# Total-force sum rule and dipole shielding factor

## 1. Premises and conventions

Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. The unit of length is $a_0$, that of energy $E_h$, and that of electric field $E_h/(ea_0)$.

**P1.** The system has $N$ nonrelativistic electrons at $\mathbf r_i$ and clamped point nuclei of charges $Z_A$ at $\mathbf R_A$. Its net charge is $Q=\sum_A Z_A-N$.

**P2.** The applied field $\mathbf F$ is static and uniform, with electrostatic potential $-\mathbf F\cdot\mathbf r$. An electron therefore has the energy $+\mathbf F\cdot\mathbf r$ in it, and

$$H=\sum_i\Big[-\tfrac12\nabla_i^2+v(\mathbf r_i)\Big]+\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}+U, \tag{1}$$

$$v(\mathbf r)=-\sum_A\frac{Z_A}{|\mathbf r-\mathbf R_A|}+\mathbf F\cdot\mathbf r,\qquad U=\sum_{A<B}\frac{Z_AZ_B}{|\mathbf R_A-\mathbf R_B|}-\sum_AZ_A\,\mathbf F\cdot\mathbf R_A .$$

**P3.** At $\mathbf F=0$ the state belongs to an isolated eigenvalue, nondegenerate apart from spin. Since $\mathbf F\cdot\mathbf r$ is unbounded below, no bound state at finite field is assumed. Instead $\Psi$ and $E$ denote the Rayleigh–Schrödinger series in $\mathbf F$. The equations $H\Psi=E\Psi$ and $\langle\Psi|\Psi\rangle=1$, and all that follow from them, are read order by order.

**P4.** Each coefficient of the series for $\Psi$ decays exponentially and has square-integrable first and second derivatives. It is differentiable in $\mathbf R_A$, and that derivative has a square-integrable gradient. Matrix elements of the kinetic energy are taken with one gradient acting on each side.

The electron number density is $\rho(\mathbf r)$, with $\int\rho\,d^3r=N$. Hardy's inequality, $\int|\psi|^2r^{-2}d^3r\le4\int|\nabla\psi|^2d^3r$, together with P4 makes the Coulomb force integrals below finite.

## 2. The force on a nucleus is electrostatic

Define the force on nucleus $A$ as $\mathbf f_A=-\partial E/\partial\mathbf R_A$. Differentiate $E=\langle\Psi|H|\Psi\rangle$ and use $H\Psi=E\Psi$ in the two terms that contain $\partial\Psi/\partial\mathbf R_A$:

$$\frac{\partial E}{\partial\mathbf R_A}=\Big\langle\Psi\Big|\frac{\partial H}{\partial\mathbf R_A}\Big|\Psi\Big\rangle+E\,\frac{\partial}{\partial\mathbf R_A}\langle\Psi|\Psi\rangle .$$

The last term vanishes by normalisation, which leaves the Hellmann–Feynman theorem. Now insert (1) and use

$$\frac{\partial}{\partial\mathbf R_A}\frac1{|\mathbf r-\mathbf R_A|}=\frac{\mathbf r-\mathbf R_A}{|\mathbf r-\mathbf R_A|^3}.$$

The result is

$$\mathbf f_A=Z_A\boldsymbol{\mathcal E}_A,\qquad \boldsymbol{\mathcal E}_A=\mathbf F+\sum_{B\ne A}Z_B\frac{\mathbf R_A-\mathbf R_B}{|\mathbf R_A-\mathbf R_B|^3}+\boldsymbol{\mathcal E}^{\rm el}_A, \tag{2}$$

$$\boldsymbol{\mathcal E}^{\rm el}_A=\int\rho(\mathbf r)\,\frac{\mathbf r-\mathbf R_A}{|\mathbf r-\mathbf R_A|^3}\,d^3r . \tag{3}$$

Here $\boldsymbol{\mathcal E}_A$ is the electric field at nucleus $A$, without its own field. It consists of the applied field, the field of the other nuclei, and the field (3) of the charge density $-\rho$.

## 3. The momentum hypervirial

Let $\mathbf P=-i\sum_i\nabla_i$ be the total electronic momentum. Take its commutator with (1) term by term.

- The kinetic energy commutes with $\mathbf P$, because derivatives commute.
- The electron repulsion commutes with $\mathbf P$, because $(\nabla_i+\nabla_j)|\mathbf r_i-\mathbf r_j|^{-1}=0$.
- $U$ contains no electronic coordinate and commutes with $\mathbf P$.
- The one-electron potential gives $[v,-i\nabla]=i\nabla v$.

Hence

$$i[H,\mathbf P]=-\sum_i\nabla v(\mathbf r_i), \tag{4}$$

which is the operator of the total force on the electrons.

By P4, $\mathbf P\Psi$ has a square-integrable gradient, so its matrix elements with $H$ exist, and integration by parts leaves no surface terms. Then

$$\langle\Psi|[H,\mathbf P]|\Psi\rangle=\langle\Psi|H|\mathbf P\Psi\rangle-\langle\mathbf P\Psi|H|\Psi\rangle=E\big(\langle\Psi|\mathbf P\Psi\rangle-\langle\mathbf P\Psi|\Psi\rangle\big)=0 .$$

The second equality uses the eigenvalue equation, and the third the hermiticity of $\mathbf P$. With (4),

$$\int\rho\,\nabla v\,d^3r=0 . \tag{5}$$

The gradient of the potential is

$$\nabla v=\sum_AZ_A\frac{\mathbf r-\mathbf R_A}{|\mathbf r-\mathbf R_A|^3}+\mathbf F .$$

Insert it in (5) and use (3) and $\int\rho\,d^3r=N$:

$$-\sum_AZ_A\boldsymbol{\mathcal E}^{\rm el}_A=N\mathbf F . \tag{6}$$

The left side is the force of the nuclei on the electrons. It balances the force $-N\mathbf F$ that the applied field exerts on them.

## 4. The total-force sum rule

Sum (2) over the nuclei. The applied field contributes $\sum_AZ_A\mathbf F$. The internuclear terms are antisymmetric under $A\leftrightarrow B$ and cancel in pairs. By (6), the electrons contribute $-N\mathbf F$. Therefore

$$\boxed{\;\sum_A\mathbf f_A=\sum_AZ_A\boldsymbol{\mathcal E}_A=Q\,\mathbf F\;} \tag{7}$$

No equilibrium condition on the $\mathbf R_A$ was used, so (7) holds at any geometry that satisfies the premises.

A second route confirms the sign. Shift all nuclei and all electrons by the same vector $\mathbf a$. The kinetic and Coulomb terms are unchanged, and the field terms change by $N\mathbf F\cdot\mathbf a-\sum_AZ_A\mathbf F\cdot\mathbf a$. Thus

$$E(\{\mathbf R_A+\mathbf a\})=E(\{\mathbf R_A\})-Q\,\mathbf F\cdot\mathbf a ,$$

and minus the gradient with respect to $\mathbf a$ is (7).

## 5. The dipole shielding factor

Define the dipole shielding tensor $\boldsymbol\beta_A$ by

$$\boldsymbol{\mathcal E}^{\rm el}_A(\mathbf F)=\boldsymbol{\mathcal E}^{\rm el}_A(0)-\boldsymbol\beta_A\mathbf F+O(F^2).$$

With this sign, positive shielding means that the induced field opposes the applied one. The first-order part of (6) holds for every direction of $\mathbf F$, so

$$\sum_AZ_A\boldsymbol\beta_A=N\,\mathbf 1 . \tag{8}$$

Equivalently, the effective charge tensors $\partial\mathbf f_A/\partial\mathbf F=Z_A(\mathbf 1-\boldsymbol\beta_A)$, taken at zero field, sum to $Q\,\mathbf 1$.

For an atom or atomic ion the sums have a single term, with nuclear charge $Z$. Equation (6) becomes $\boldsymbol{\mathcal E}^{\rm el}=-(N/Z)\mathbf F$. The tensor is a multiple $\beta$ of the unit tensor, and

$$\boxed{\;\beta=\frac NZ,\qquad\boldsymbol{\mathcal E}=\Big(1-\frac NZ\Big)\mathbf F\;} \tag{9}$$

Consequences:

- Since (6) holds order by order, the field at the nucleus has no terms of second or higher order in $\mathbf F$.
- In a neutral atom the field at the nucleus vanishes.
- In a cation it is reduced and parallel to $\mathbf F$. For Li$^+$ it is $\mathbf F/3$.
- In an anion that satisfies P3 it is reversed. For H$^-$ it is $-\mathbf F$.
- The nucleus of an ion feels the force $Z\boldsymbol{\mathcal E}=Q\mathbf F$, which the clamping constraint takes up.

## 6. Hartree–Fock and Kohn–Sham theory

A self-consistent determinant need not be an eigenfunction of (1), so (5) requires a separate proof. In both theories the energy of $N$ orthonormal spin orbitals $\phi_k$ has the form

$$E[\phi]=G[\phi]+\int\rho\,v\,d^3r+U,\qquad\rho=\sum_k|\phi_k|^2,$$

with spin summed in $\rho$. The functional $G$ contains the kinetic energy, the Hartree energy, and the exchange or exchange–correlation energy. Two premises replace the eigenvalue equation.

**P5.** $G$ is unchanged by a common translation of all orbitals and has no explicit dependence on $\mathbf R_A$ or $\mathbf F$. In Hartree–Fock theory this follows from a change of integration variables, since the Coulomb kernel depends on $\mathbf r-\mathbf r'$ alone. In Kohn–Sham theory it is a condition on $E_{xc}$. Any integral over all space of a function of the spin densities and their gradients, without explicit dependence on position, meets it.

**P6.** The orbitals make $E[\phi]$ stationary under all variations that preserve orthonormality (the basis limit). They are self-consistent in each order of $\mathbf F$ and have the regularity of P4.

Translate the orbitals: $\phi_k^{\mathbf a}(\mathbf r)=\phi_k(\mathbf r-\mathbf a)$. They stay orthonormal, and by P5 the value of $G$ stays the same. A change of variables in the potential term gives

$$E[\phi^{\mathbf a}]=G[\phi]+\int\rho(\mathbf r)\,v(\mathbf r+\mathbf a)\,d^3r+U .$$

By P6 the gradient with respect to $\mathbf a$ vanishes at $\mathbf a=0$. That gradient is $\int\rho\nabla v\,d^3r$, so (5) holds.

Stationarity also removes the orbital response from $\partial E/\partial\mathbf R_A$, because the orthonormality constraints do not involve $\mathbf R_A$. What remains is the explicit dependence of $v$ and $U$, which gives (2). Equations (6)–(9) follow as before.

Thus (7)–(9) hold for eigenstates under P1–P4, and for Hartree–Fock and Kohn–Sham states under P1, P2, P5 and P6. The proof uses the variation $\delta\phi_k=-\mathbf a\cdot\nabla\phi_k$. In a finite basis that lacks these derivatives, stationarity does not imply (5). Section 8 gives counterexamples.

## 7. Direct check for one electron

Take one electron, a nucleus of charge $Z$ at the origin, and $\mathbf F=F\hat{\mathbf z}$. Then

$$H_0=-\tfrac12\nabla^2-\frac Zr,\qquad\psi_0=\sqrt{Z^3/\pi}\;e^{-Zr},\qquad E_0=-\tfrac12Z^2 .$$

From here on, $\langle\cdots\rangle$ around a function denotes its average over $\psi_0^2$. The averages needed are

$$\langle r^k\rangle=\frac{(k+2)!}{2\,(2Z)^k}\quad(k\ge-2),\qquad\langle\cos^2\theta\rangle=\tfrac13 . \tag{10}$$

Write $\Psi=\psi_0+F\psi_1+\dots$ The first-order energy $\langle z\rangle$ vanishes by parity, so

$$(H_0-E_0)\psi_1=-z\psi_0 . \tag{11}$$

For a function $u$, the product rule and $(H_0-E_0)\psi_0=0$ give

$$(H_0-E_0)\,u\psi_0=-\frac1{2\psi_0}\nabla\cdot(\psi_0^2\nabla u)=\Big(-\tfrac12\nabla^2u+Z\frac{\partial u}{\partial r}\Big)\psi_0 . \tag{12}$$

Put $\psi_1=g(r)\cos\theta\,\psi_0$. Equation (11) becomes

$$-\tfrac12\Big(g''+\frac2rg'-\frac2{r^2}g\Big)+Zg'=-r .$$

With $g=b_1r+b_2r^2$ the left side is $(Zb_1-2b_2)+2Zb_2r$. Matching powers gives $b_2=-1/(2Z)$ and $b_1=-1/Z^2$, so

$$\psi_1=-\Big(\frac r{Z^2}+\frac{r^2}{2Z}\Big)\cos\theta\;\psi_0 . \tag{13}$$

This function is odd, hence orthogonal to $\psi_0$, and normalisation is preserved to first order. The first-order density is $2F\psi_0\psi_1$. Insert it in (3) and use (10):

$$\beta=-2\Big\langle\psi_0\Big|\frac z{r^3}\Big|\psi_1\Big\rangle=\frac23\Big(\frac{\langle r^{-1}\rangle}{Z^2}+\frac1{2Z}\Big)=\frac23\Big(\frac1Z+\frac1{2Z}\Big)=\frac1Z . \tag{14}$$

This is (9) with $N=1$, obtained without the hypervirial. The same density gives the induced dipole moment $\mu=-\int\rho z\,d^3r=\alpha F$, with polarisability

$$\alpha=-2\langle\psi_0|z|\psi_1\rangle=\frac23\Big(\frac{\langle r^2\rangle}{Z^2}+\frac{\langle r^3\rangle}{2Z}\Big)=\frac9{2Z^4}. \tag{15}$$

To locate the charge responsible, cut the radial integrals in (14) and (15) at a radius $R$. With $x=Zr$ and $X=ZR$, the fractions of $\beta$ and $\alpha$ that arise inside the sphere are

$$s_\beta(X)=\frac83\int_0^X\Big(x+\frac{x^2}2\Big)e^{-2x}dx=1-\Big(1+2X+\frac23X^2\Big)e^{-2X}, \tag{16}$$

$$s_\alpha(X)=\frac{16}{27}\int_0^X\Big(x^4+\frac{x^5}2\Big)e^{-2x}dx . \tag{17}$$

## 8. A finite basis for the response

Keep $\psi_0$, but seek an approximation $\tilde\psi_1$ in a finite space $S$ of real odd functions. Determine it by projecting (11) on $S$:

$$\langle\chi|H_0-E_0|\tilde\psi_1\rangle=-\langle\chi|z|\psi_0\rangle\quad\text{for all }\chi\in S . \tag{18}$$

Define $\tilde\beta$ and $\tilde\alpha$ by the matrix elements in (14) and (15), with $\tilde\psi_1$ in place of $\psi_1$.

**If $S$ contains $\partial_z\psi_0$, then $\tilde\beta=1/Z$.** To see this, differentiate $(H_0-E_0)\psi_0=0$ with respect to $z$:

$$(H_0-E_0)\,\partial_z\psi_0=-\frac{Zz}{r^3}\,\psi_0 .$$

Choose $\chi=\partial_z\psi_0$ in (18). The left side is $-Z\langle\psi_0|z/r^3|\tilde\psi_1\rangle=Z\tilde\beta/2$. The right side is $-\tfrac12\int z\,\partial_z(\psi_0^2)\,d^3r=\tfrac12$, by parts. Hence $Z\tilde\beta=1$.

Now let $S$ be spanned by the single function $\chi_n=r^n\cos\theta\,\psi_0$, with $n=0$, 1 or 2. Since $\partial_z\psi_0=-Z\chi_0$, the case $n=0$ meets the condition. Equation (12), integrated by parts with $u=r^n\cos\theta$, gives

$$\langle\chi_n|H_0-E_0|\chi_n\rangle=\tfrac12\langle|\nabla u|^2\rangle=\tfrac12\big\langle r^{2n-2}(n^2\cos^2\theta+\sin^2\theta)\big\rangle=\frac{n^2+2}6\langle r^{2n-2}\rangle .$$

Also $\langle\chi_n|z|\psi_0\rangle=\langle r^{n+1}\rangle/3$. With $\tilde\psi_1=c_n\chi_n$, equation (18) yields

$$c_n=-\frac{2\langle r^{n+1}\rangle}{(n^2+2)\langle r^{2n-2}\rangle},\qquad\tilde\beta=-\tfrac23c_n\langle r^{n-2}\rangle,\qquad\tilde\alpha=-\tfrac23c_n\langle r^{n+1}\rangle . \tag{19}$$

## 9. Numerical illustration: the hydrogen atom

Take $Z=N=1$ and an applied field of 0.1 V/nm, which is 1.94 × 10⁻⁴ atomic units. All results are of first order in $F$.

By (15), the induced dipole moment is 8.75 × 10⁻⁴ $ea_0$. By (14), the displaced electron density produces a field of −0.100 V/nm at the proton, which cancels the applied field. The applied field pushes the proton along $+z$ with a force of 1.60 × 10⁻¹¹ N, and the electron pulls it back with a force of the same magnitude. The total is zero, as (7) requires for $Q=0$.

Solving $s_\beta=1/2$ with (16) shows that half of the shielding arises within a radius of 0.993 $a_0$. By (17), the same sphere holds 3.2% of the induced dipole moment.

The radius $R$ of the sphere is varied in the figure, which shows the fractions $s_\beta$ of (16) and $s_\alpha$ of (17) for $Z=1$, with a vertical line where $s_\beta=1/2$. The shielding arises much closer to the proton than the dipole moment does, because (14) weights the displaced density with $z/r^3$ and (15) with $z$. A sphere of radius $3a_0$ already accounts for 97% of the shielding, but for only 63% of the polarisability.

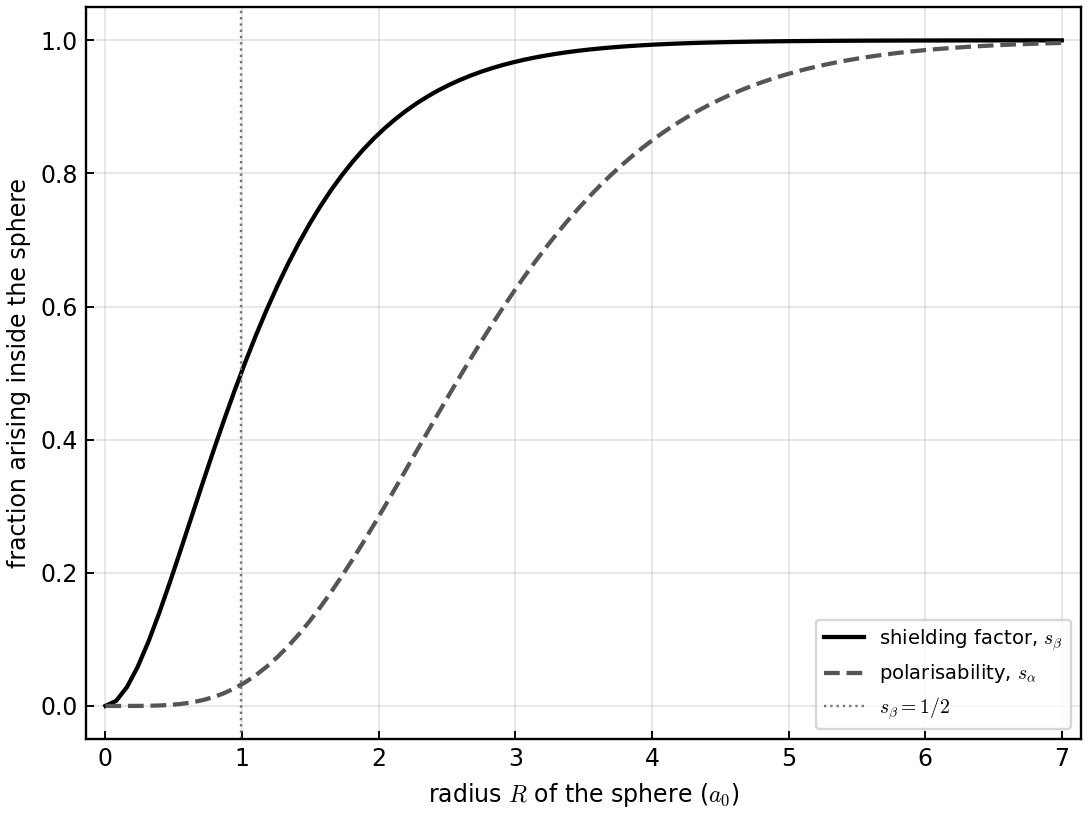

The table compares the solution (13) with the one-function approximations (19).

| First-order function | Polarisability (atomic units) | Shielding factor | Field at the proton, $\mathcal E/F$ |
|---|---|---|---|
| $\psi_1$ of (13) | 4.500 | 1.000 | 0 |
| $c_0\chi_0$ | 0.750 | 1.000 | 0 |
| $c_1\chi_1$ | 4.000 | 1.333 | -0.333 |
| $c_2\chi_2$ | 4.167 | 0.556 | 0.444 |

The functions $\chi_1$ and $\chi_2$ give polarisabilities closer to (15) than $\chi_0$ does. Yet they leave spurious fields of −0.0333 V/nm and 0.0444 V/nm at the proton, in violation of (7). The function $\chi_0$, which is proportional to the change of $\psi_0$ under a rigid shift, satisfies the sum rule while recovering a fraction 0.167 of the polarisability. Satisfying the sum rule is therefore necessary for a first-order function to solve (11), but it is not sufficient.